## Optimum die area when every die carries an assembly cost

### Premises and notation

A product needs a total silicon area $S$. It is divided into $n$ equal dies of area $A$, so that

$$nA=S .$$

The following premises define the model.

1. Fatal defects fall independently and uniformly with mean density $D>0$, and a die works if and only if it contains no fatal defect.
2. Processed silicon, including wafer-level test, costs $c>0$ per unit area. Wafer-edge and scribe-line losses are contained in $c$, which does not depend on $A$.
3. Each die is tested before assembly. The test makes no errors, and rejected dies are scrapped without value.
4. Each good die costs $k>0$ to assemble. Assembly destroys no dies, and $k$ does not depend on $A$ or $n$.
5. Partitioning leaves the total area $S$ unchanged, so no area is added for die-to-die interfaces.

Costs are long-run averages per product. The count $n$ is first treated as a continuous positive variable; the restriction to whole numbers is restored afterwards.

### The cost function

By premise 1, the number of fatal defects on a die is Poisson distributed with mean $DA$. The yield is the probability of finding none:

$$Y(A)=e^{-DA}.$$

If $N$ dies are processed, they cost $NcA$ and supply $NY$ good dies on average. The silicon cost per good die is therefore

$$\frac{NcA}{NY}=cA\,e^{DA}.$$

Because dies are tested before assembly, the cost $k$ is paid for good dies alone. A product uses $n=S/A$ of them, so its cost is

$$C(A)=\frac{S}{A}\left(cA\,e^{DA}+k\right)=S\left(c\,e^{DA}+\frac{k}{A}\right). \tag{1}$$

The first term grows with $A$ because larger dies yield less. The second falls with $A$ because fewer dies have to be assembled. The total area $S$ is a common factor, so it cannot affect the position of a minimum over all $A>0$.

### The stationary point

Differentiating (1) at fixed $S$ gives

$$\frac{dC}{dA}=S\left(cD\,e^{DA}-\frac{k}{A^2}\right). \tag{2}$$

Setting this to zero and multiplying by $A^2/(cD)$ yields

$$A^2e^{DA}=\frac{k}{cD}. \tag{3}$$

Both sides are positive. Taking the positive square root, and then multiplying by $D/2$, gives

$$\frac{DA}{2}\,e^{DA/2}=\frac{D}{2}\sqrt{\frac{k}{cD}}=\frac12\sqrt{\frac{kD}{c}} . \tag{4}$$

For $z>0$, let $W(z)$ denote the positive solution $w$ of $we^w=z$, the principal branch of the Lambert function. This solution exists and is unique, because $we^w$ rises continuously and strictly from 0 to infinity as $w$ runs from 0 to infinity. With

$$z=\frac12\sqrt{\frac{kD}{c}},\qquad w=W(z),$$

equation (4) states that $DA/2=w$. Hence

$$\boxed{A^*=\frac{2}{D}\,W\!\left(\frac12\sqrt{\frac{kD}{c}}\right)} \tag{5}$$

To see that this is a minimum, differentiate (2) once more:

$$\frac{d^2C}{dA^2}=S\left(cD^2e^{DA}+\frac{2k}{A^3}\right)>0 .$$

The cost is strictly convex for $A>0$, so its one stationary point is its unique global minimum. The optimum die area does not depend on $S$; the optimum continuous count, $n^*=S/A^*$, is proportional to $S$.

### Cost and sensitivity at the optimum

From $we^w=z$ it follows that $kD/c=4z^2=4w^2e^{2w}$. Since $A^*=2w/D$, the assembly cost per unit of silicon area is

$$\frac{k}{A^*}=\frac{kD}{2w}=2w\,c\,e^{2w}.$$

Inserting this in (1), with $DA^*=2w$, gives the minimum cost

$$C^*=cS\,e^{2w}(1+2w). \tag{6}$$

The ratio of assembly cost to silicon cost at the optimum is thus $2w=DA^*$, the mean number of fatal defects per die.

The sensitivities follow from the logarithm of the defining equation, $\ln w+w=\ln z$. Differentiation gives

$$\frac{d\ln w}{d\ln z}=\frac{1}{1+w}.$$

Since $z$ varies as $k^{1/2}D^{1/2}c^{-1/2}$ and $A^*=2w/D$,

$$\frac{\partial\ln A^*}{\partial\ln k}=\frac{1}{2(1+w)},\qquad
\frac{\partial\ln A^*}{\partial\ln D}=-\frac{1+2w}{2(1+w)} . \tag{7}$$

Costlier assembly favours larger dies, and a higher defect density favours smaller ones. The derivative with respect to $\ln c$ is the negative of the first expression in (7), so costlier silicon also favours smaller dies.

### Whole numbers of dies

For a real product $n$ is a positive integer. Written in terms of $n$, the cost is

$$F(n)=cS\,e^{DS/n}+kn, \tag{8}$$

and its second derivative is

$$F''(n)=\frac{cDS^2}{n^3}\left(2+\frac{DS}{n}\right)e^{DS/n}>0 .$$

So $F$ is strictly convex for $n>0$: it decreases up to $n^*$ and increases beyond it. If $n^*\ge1$, the best integer is one of the two integers that enclose $n^*$, or $n^*$ itself if it is an integer. If $n^*<1$, the best integer is 1. The integer choice depends on $S$, although $A^*$ does not.

Going from $n$ to $n+1$ dies lowers the cost precisely when $F(n+1)<F(n)$, that is, when

$$k<k_n,\qquad k_n=cS\left(e^{DS/n}-e^{DS/(n+1)}\right). \tag{9}$$

The function $e^{DS/n}$ is strictly convex in $n$, so its successive decreases shrink and $k_1>k_2>k_3>\dots$. For $n\ge2$, a division into $n$ dies is therefore the unique integer optimum when $k_n<k<k_{n-1}$.

Equation (8) charges $k$ for a single die as well. If an undivided die needs no such assembly step, its cost is $cS\,e^{DS}$ instead of $F(1)$, and this value must be compared separately with the best divided design.

### Numerical illustration: a large accelerator

Consider an accelerator with $S=$ 800 mm² of logic silicon on a model leading-edge process. The assumed parameters are a defect density $D=$ 0.1 cm⁻², a silicon cost $c=$ 0.25 dollars per mm², and a bonding cost $k=$ 50 dollars per die. The results below belong to this model.

The argument of the Lambert function and its value are

$$z=\frac12\sqrt{\frac{kD}{c}}=0.2236,\qquad w=W(z)=0.1857.$$

Equation (5) then gives

$$A^*=\frac{2w}{D}=371\ \text{mm}^2,\qquad n^*=\frac{S}{A^*}=2.15.$$

By (6), the continuous minimum cost is 397.7 dollars. The integers enclosing $n^*$ are 2 and 3. Equation (8) gives the following costs, in dollars per product:

| Dies $n$ | Die area (mm²) | Die yield | Silicon | Bonding | Total |
|---:|---:|---:|---:|---:|---:|
| 1 | 800 | 0.449 | 445.1 | 50.0 | 495.1 |
| 2 | 400 | 0.670 | 298.4 | 100.0 | 398.4 |
| 3 | 267 | 0.766 | 261.1 | 150.0 | 411.1 |

Two dies of 400 mm² each are the integer optimum. Their cost exceeds the continuous minimum by 0.18 %. By (9), this choice remains optimal, with the other parameters fixed, for bonding costs between $k_2=$ 37.2 and $k_1=$ 146.7 dollars per die. At the assumed bonding cost, two dies are also cheaper than a single die exempt from the bonding charge, which would cost 445.1 dollars.

The figure compares the silicon cost and the bonding cost of a product, and shows their sum, as functions of the die area $A$ with $n=S/A$ treated as continuous. The fixed parameters are $S=$ 800 mm², $D=$ 0.1 cm⁻², $c=$ 0.25 dollars per mm² and $k=$ 50 dollars per die. The total is lowest at $A^*=$ 371 mm² and rises more steeply towards small dies than towards large ones.

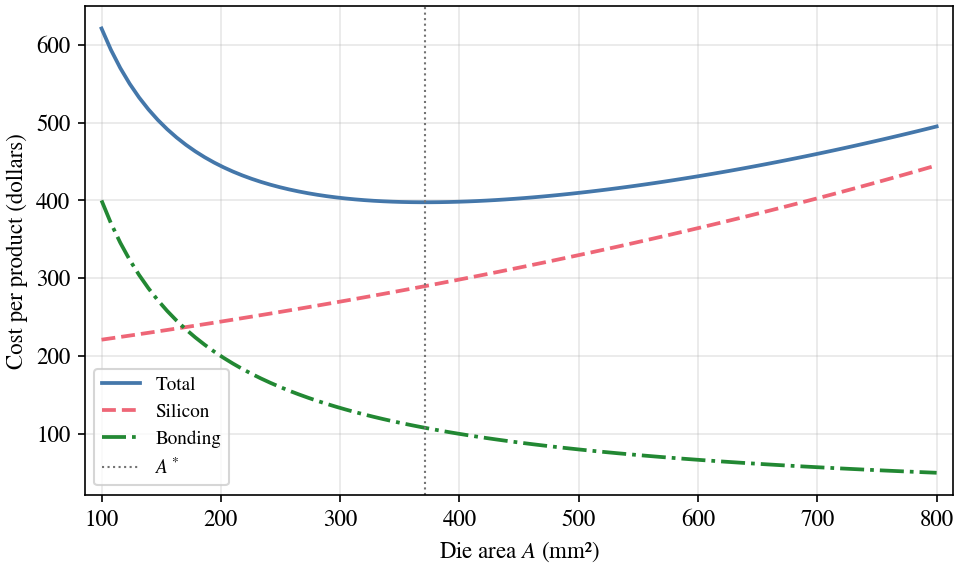

